# Is the spin alignment real, or a product of missing correlation?

Spread a gas of electrons over a uniform positive background and let it expand. In Hartree-Fock theory, which uses a single determinant of plane waves here, the fully spin-polarized gas eventually drops below the unpolarized one. Two explanations compete:

- **Exchange.** Electrons of equal spin keep apart by antisymmetry. The Coulomb energy saved outweighs the kinetic cost of aligning the spins, even when all electrons may avoid one another freely.
- **Missing correlation.** In the determinant, electrons of opposite spin don't avoid each other at all. The unpolarized gas, which has many such pairs, is placed too high.

A calculation that includes correlation can decide between them, density by density.

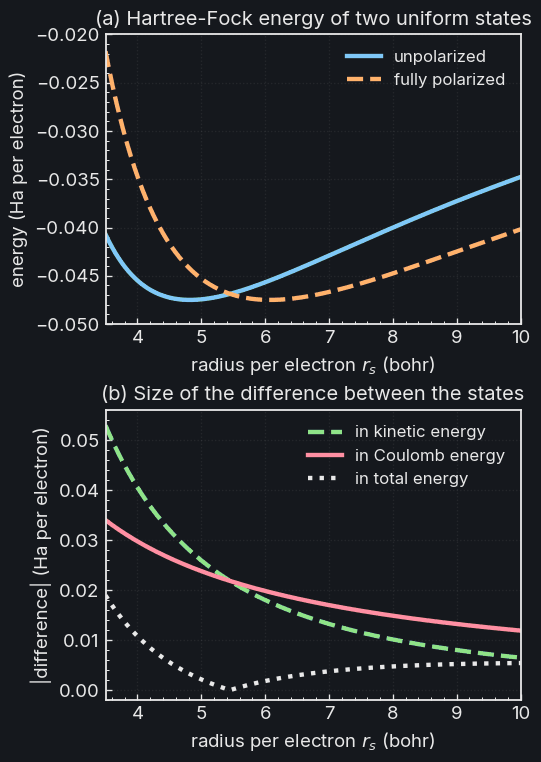

## Choosing the densities

In panel (b), the green curve is the kinetic cost of polarizing and the pink curve is the Coulomb gain. Where they cross, the dotted curve touches zero. This is a poor place for the test: the slightest extra correlation in the unpolarized gas would reverse the order, merely shifting the crossing.

To the right of the crossing, the dotted curve is the margin $M$ that correlation must overcome. The gain falls as $1/r_s$ and the cost as $1/r_s^2$, where $r_s$ is the radius of a sphere holding one electron on average. Therefore

$$M = \frac{b}{r_s}-\frac{a}{r_s^2},$$

with $b=0.119$ Ha bohr and $a=0.649$ Ha bohr². At $r_s=10$ the margin is 0.0054 Ha per electron, close to its maximum. But a large margin doesn't make this the likeliest place for alignment to survive, because the effect of correlation also changes with density. The test needs a series: start at $r_s=10$ and continue into more dilute gases, beyond the figure. At $r_s=50$, for example, the formula gives $M=0.0021$.

## Reading the outcome

At each density, compute both spin states with quantum Monte Carlo, and find how much each falls below its Hartree-Fock energy. Let $C$ be the lowering of the unpolarized gas minus that of the polarized gas.

- If $C$ is smaller than $M$, the polarized gas stays lower and exchange suffices at that density.
- If $C$ is larger, the Hartree-Fock order there came from the missing correlation.

The uncertainty in $C$ must be well below the distance between $C$ and $M$, however large $M$ itself may be. It must include the error from finite cells, since the two spin states fill their plane waves differently.

Such calculations place the unpolarized gas lower at $r_s=10$, so the second explanation holds there. In much more dilute gases they bring the two states far closer together. That is where exchange has its best chance, and where the calculation must be most precise.